# Minimum order of a Chebyshev filter: limits and scaling

**Problem.** A microstrip band-pass filter has centre frequency $f_0$ = 28 GHz and ripple bandwidth $B$ = 2 GHz. Its loss may not exceed $A_p$ = 0.1 dB in the passband. It must reach at least $A_s$ = 40 dB at and below $f_l$ = 25.5 GHz, and at and above $f_u$ = 30.5 GHz. Find the minimum Chebyshev order, and determine how it scales with each specification.

**Premises and conventions.** The filter is lossless and doubly terminated. Its response is that of a low-pass prototype under the lumped band-pass mapping of part (b), which is taken to hold for the microstrip resonators out to both stopband edges. Loss is $A=-10\log_{10}|S_{21}|^2$ in decibels. The specifications satisfy $A_s>A_p>0$ and $\omega_s>\omega_p>0$. The function $L(x)=\operatorname{arccosh}x\ge 0$ is used for $x\ge1$, and $\kappa=(\ln 10)/10$, so that $10^{A/10}=e^{\kappa A}$.

## (a) Dimensional analysis and the order criterion [6 marks]

The data of the prototype are $\omega_p,\omega_s,A_p,A_s$. The two losses are logarithms of power ratios and carry no dimension. The two frequencies form one dimensionless ratio, hence
$$n_{\min}=F(\Omega_s,A_p,A_s),\qquad \Omega_s=\omega_s/\omega_p .$$
Multiplying both frequencies by the same factor leaves the order unchanged. A reference impedance cannot enter, because no second impedance is specified with which it could form a ratio.

The Chebyshev response of order $n$ is
$$|S_{21}|^2=\frac{1}{1+\varepsilon^2T_n^2(\Omega)},\qquad \Omega=\omega/\omega_p .$$

*Passband.* For $0\le\Omega\le1$, put $\Omega=\cos\theta$. Then $T_n=\cos n\theta$, whose largest magnitude is 1, reached at $\Omega=1$. The passband condition is therefore
$$\varepsilon^2\le p,\qquad p=10^{A_p/10}-1 .$$

*Stopband.* For $\Omega\ge1$, put $\Omega=\cosh y$. Then $T_n=\cosh ny$, which increases with $y$. The smallest stopband loss thus lies at $\Omega_s$, and the condition is
$$\varepsilon^2\cosh^2[nL(\Omega_s)]\ge a,\qquad a=10^{A_s/10}-1 .$$

The largest permitted ripple, $\varepsilon^2=p$, makes this condition easiest to meet. With $D=\sqrt{a/p}>1$ it reads $\cosh[nL(\Omega_s)]\ge D$, so
$$\boxed{\,n\ge\nu=\frac{L(D)}{L(\Omega_s)}=\frac{\operatorname{arccosh}\sqrt{\dfrac{10^{A_s/10}-1}{10^{A_p/10}-1}}}{\operatorname{arccosh}(\omega_s/\omega_p)}\,},\qquad n_{\min}=\lceil\nu\rceil .$$

The three dimensionless data have collapsed into two: the discrimination $D$ and the selectivity $\Omega_s$. Since $L$ is increasing, one section suffices when $D\le\Omega_s$.

## (b) The band-pass filter [5 marks]

The mapping to the prototype is
$$\Omega(f)=\frac{f_0}{B}\left(\frac{f}{f_0}-\frac{f_0}{f}\right)=\frac{f^2-f_0^2}{Bf} .$$
The passband edges $f_1,f_2$ obey $f_1f_2=f_0^2$ and $f_2-f_1=B$, and they map to $\mp1$. Here they are 27.02 GHz and 29.02 GHz. Because $d\Omega/df=(1+f_0^2/f^2)/B>0$, each stopband has its smallest $|\Omega|$ at its edge. Because $T_n^2$ is even, the sign of $\Omega$ drops out.

| Edge | $\lvert\Omega\rvert$ |
|---|---|
| lower, 25.5 GHz | 2.623 |
| upper, 30.5 GHz | 2.398 |

The upper edge has the smaller value and sets $\Omega_s$. The remaining quantities are $D$ = 655.2, $L(D)$ = 7.178 and $L(\Omega_s)$ = 1.521. Hence $\nu$ = 4.719, and

$$\boxed{n_{\min}=5}$$

*Check.* With $\varepsilon^2=p$, the loss at the upper edge is 30.50 dB for order 4 and 43.71 dB for order 5. The first value misses the specification and the second meets it.

## (c) Small and large selectivity [6 marks]

**Near the passband.** Write $\Omega_s=1+u$ with $u\to0$. From $\cosh y-1=2\sinh^2(y/2)=u$ follows $y=2\operatorname{arcsinh}\sqrt{u/2}$. Inserting $\operatorname{arcsinh}z=z-z^3/6+\dots$ gives
$$L(1+u)=\sqrt{2u}\left(1-\frac{u}{12}+\dots\right),\qquad \nu=\frac{L(D)}{\sqrt{2u}}\left(1+\frac{u}{12}+\dots\right).$$
The required order diverges as the inverse square root of the relative transition width. Halving a small $u$ multiplies $\nu$ by $\sqrt2$ at leading order.

**Far from the passband.** For $\Omega_s\to\infty$, use $L(\Omega)=\ln\left(\Omega+\sqrt{\Omega^2-1}\right)$ and $\sqrt{\Omega^2-1}=\Omega-1/(2\Omega)-\dots$:
$$L(\Omega)=\ln 2\Omega-\frac{1}{4\Omega^2}-\dots,\qquad \nu=\frac{L(D)}{\ln2\Omega_s}\left(1+\frac{1}{4\Omega_s^2\ln2\Omega_s}+\dots\right).$$
The order now falls logarithmically with the selectivity.

**Crossover.** Both leading forms lie above $L$: the first because $\operatorname{arcsinh}z<z$ for $z>0$, the second because $\sqrt{\Omega^2-1}<\Omega$. The smaller form is therefore the closer one, and the change of regime lies where they are equal:
$$\sqrt{2u_*}=\ln[2(1+u_*)] .$$
The difference of the two sides has derivative
$$\frac{1}{\sqrt{2u}}-\frac{1}{1+u}=\frac{1+u-\sqrt{2u}}{\sqrt{2u}\,(1+u)}>0,$$
since $1+u\ge2\sqrt u>\sqrt{2u}$. There is thus a single root, $u_*$ = 0.870, or $\Omega_*=1+u_*$ = 1.87. The filter has $\Omega_s>\Omega_*$ and lies on the logarithmic side.

The plot below shows $\nu$ against $u=\Omega_s-1$, together with its two leading forms, at the fixed discrimination $D$ = 655.2 that follows from the filter's two loss limits. Both forms lie below the full result, which follows the inverse square root well to the left of $u_*$ and the logarithmic form well to the right.

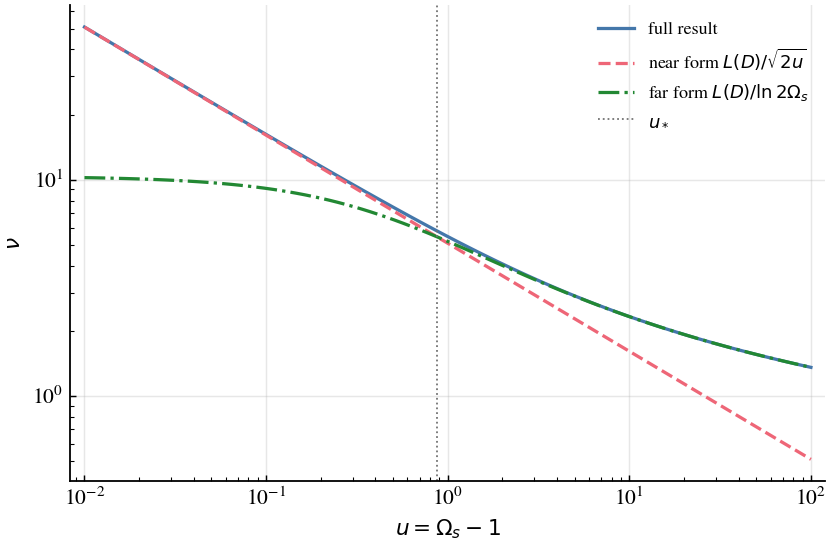

**Error bound.** The ratio $\sqrt{2u}/L$ equals $z/\operatorname{arcsinh}z$ with $z=\sqrt{u/2}$, and it rises with $u$. The ratio $\ln(2\Omega)/L$ equals $1+\ln(1+e^{-2y})/y$ with $y=L(\Omega)$, and it falls with $\Omega$. The smaller form therefore overestimates $L$ most at the crossover, by the factor 1.065.

## (d) Small and large losses [6 marks]

The numerator contains the same function $L$, so its regimes in $D$ also meet at $D=\Omega_*$. For the given ripple this corresponds to $A_s=10\log_{10}(1+p\,\Omega_*^2)$ = 0.340 dB. The specified stopband loss is larger, so $L(D)$ is on its logarithmic side.

A second crossover comes from $e^{x}-1$ with $x=\kappa A$. Its small form $x$ has the error $e^x-1-x$, and its large form $e^x$ has the error 1 in magnitude. The errors are equal when $e^x=x+2$, whose positive root is $x$ = 1.15, or $A$ = 4.98 dB. The specified $A_p$ lies below this value and $A_s$ above it.

**Small ripple, large stopband loss.** Here
$$\ln a=\kappa A_s-e^{-\kappa A_s}-\dots,\qquad \ln p=\ln(\kappa A_p)+\frac{\kappa A_p}{2}+\dots$$
Since $L(D)=\ln2+\tfrac12(\ln a-\ln p)-p/(4a)-\dots$, it follows that
$$L(D)\simeq\ln2+\frac{\kappa A_s}{2}-\frac{\ln(\kappa A_p)}{2}-\frac{\kappa A_p}{4}-\frac{e^{-\kappa A_s}}{2} .$$
The first three terms are the leading form and the last two are the first correction from each loss. The order grows linearly with $A_s$ and logarithmically with $1/A_p$. At leading order, halving $A_p$ adds $\ln2/[2L(\Omega_s)]$ = 0.228 to $\nu$.

**Both losses small.** From $e^x-1=x(1+x/2+\dots)$,
$$D^2=\frac{A_s}{A_p}\left[1+\frac{\kappa(A_s-A_p)}{2}+\dots\right].$$
The ratio of the losses sets the order.

**Both losses large.** Factoring out the exponentials gives
$$D=10^{(A_s-A_p)/20}\left[1+\frac{e^{-\kappa A_p}-e^{-\kappa A_s}}{2}+\dots\right].$$
The difference of the losses sets the order.

**Losses nearly equal.** Let $A_s=A_p+\delta$ and $k=1-e^{-\kappa A_p}$. Then $D^2-1=(e^{\kappa\delta}-1)/k$, and $L(D)=\operatorname{arcsinh}\sqrt{D^2-1}$ yields, for $\delta\to0$ at fixed $A_p$,
$$L(D)=\sqrt{\frac{\kappa\delta}{k}}\left[1+\frac{\kappa\delta}{4}-\frac{\kappa\delta}{6k}+\dots\right].$$
Thus $\nu\to0$, and $n_{\min}=1$ at fixed $\Omega_s>1$.

**Test on the filter.** The leading logarithms in numerator and denominator give $\nu\simeq$ 4.58. With the corrections of (c) and (d) included, the quotient is 4.71; the full formula gives 4.72. All three round up to 5.

## (e) Bandwidth, offset and transition gap [5 marks]

Throughout this part $f_l\le f_0^2/f_u$, also when $f_u$ is varied, so that the upper edge sets $\Omega_s$.

**Bandwidth.** At fixed $f_0$ and $f_u$, $\Omega_s=W/B$ with $W=(f_u^2-f_0^2)/f_u$ = 4.80 GHz. The limits of (c) become
$$\nu\simeq\frac{L(D)}{\ln(2W/B)}\ \ (B\ll W),\qquad \nu\simeq\frac{L(D)}{\sqrt{2(W/B-1)}}\ \ (B\to W^-),$$
with relative corrections $B^2/[4W^2\ln(2W/B)]$ and $(W/B-1)/12$. They cross at $B=W/\Omega_*$ = 2.56 GHz.

**Offset.** Let $f_u=f_0+d$ and $x=d/f_0$. Then
$$\Omega_s=\frac{2d}{B}\,\frac{1+x/2}{1+x}=\frac{d}{B}\left(1+\frac{1}{1+x}\right).$$
For small $x$ this is $(2d/B)(1-x/2+\dots)$; for large $x$ it is $(d/B)(1+1/x+\dots)$. The bracket is midway between its limits 2 and 1 at $x=1$, that is, at $f_u=2f_0$. The narrow-band form $2d/B$ gives 2.50 here and $\nu$ = 4.58, which again rounds up to 5.

**Transition gap.** The quadratic $f_u^2-Bf_u-f_0^2$ has the roots $f_2$ and $-f_1$, so with $g=f_u-f_2$
$$u=\Omega_s-1=\frac{g\,(f_u+f_1)}{B f_u} .$$
For $g\ll B\ll f_0$ this tends to $2g/B$, and therefore $\nu\simeq\tfrac12L(D)\sqrt{B/g}$.

## (f) The order as the free parameter [4 marks]

For a fixed order, the smallest usable selectivity is $\Omega_n=\cosh(\lambda/n)$ with $\lambda=L(D)$. Its limits are
$$\Omega_n=1+\frac{\lambda^2}{2n^2}\left(1+\frac{\lambda^2}{12n^2}+\dots\right)\ (n\gg\lambda),\qquad \Omega_n=\tfrac12e^{\lambda/n}\left(1+e^{-2\lambda/n}\right)\ (n\ll\lambda).$$
The leading forms $1+y^2/2$ and $e^y/2$, with $y=\lambda/n$, are the inverses of those in (c). They meet at $y=\sqrt{2u_*}$, hence at $n=\lambda/\sqrt{2u_*}$ = 5.44.

Solving $\Omega(f)=\Omega_n$ for the positive root gives the lowest upper stopband edge:
$$f_{u,n}=\tfrac12\left[B\Omega_n+\sqrt{B^2\Omega_n^2+4f_0^2}\right].$$

| Order $n$ | Loss at 30.5 GHz (dB) | Lowest upper edge for 40 dB (GHz) |
|---|---|---|
| 3 | 17.4 | 34.06 |
| 4 | 30.5 | 31.26 |
| 5 | 43.7 | 30.31 |
| 6 | 56.9 | 29.86 |

When $p\cosh^2[nL(\Omega_s)]\gg1$ and $nL(\Omega_s)\gg1$, the loss at the edge is
$$A_n\simeq10\log_{10}\frac p4+\frac{20}{\ln10}\,nL(\Omega_s).$$
Each added order then contributes $(20/\ln10)L(\Omega_s)$ = 13.2 dB at the upper edge.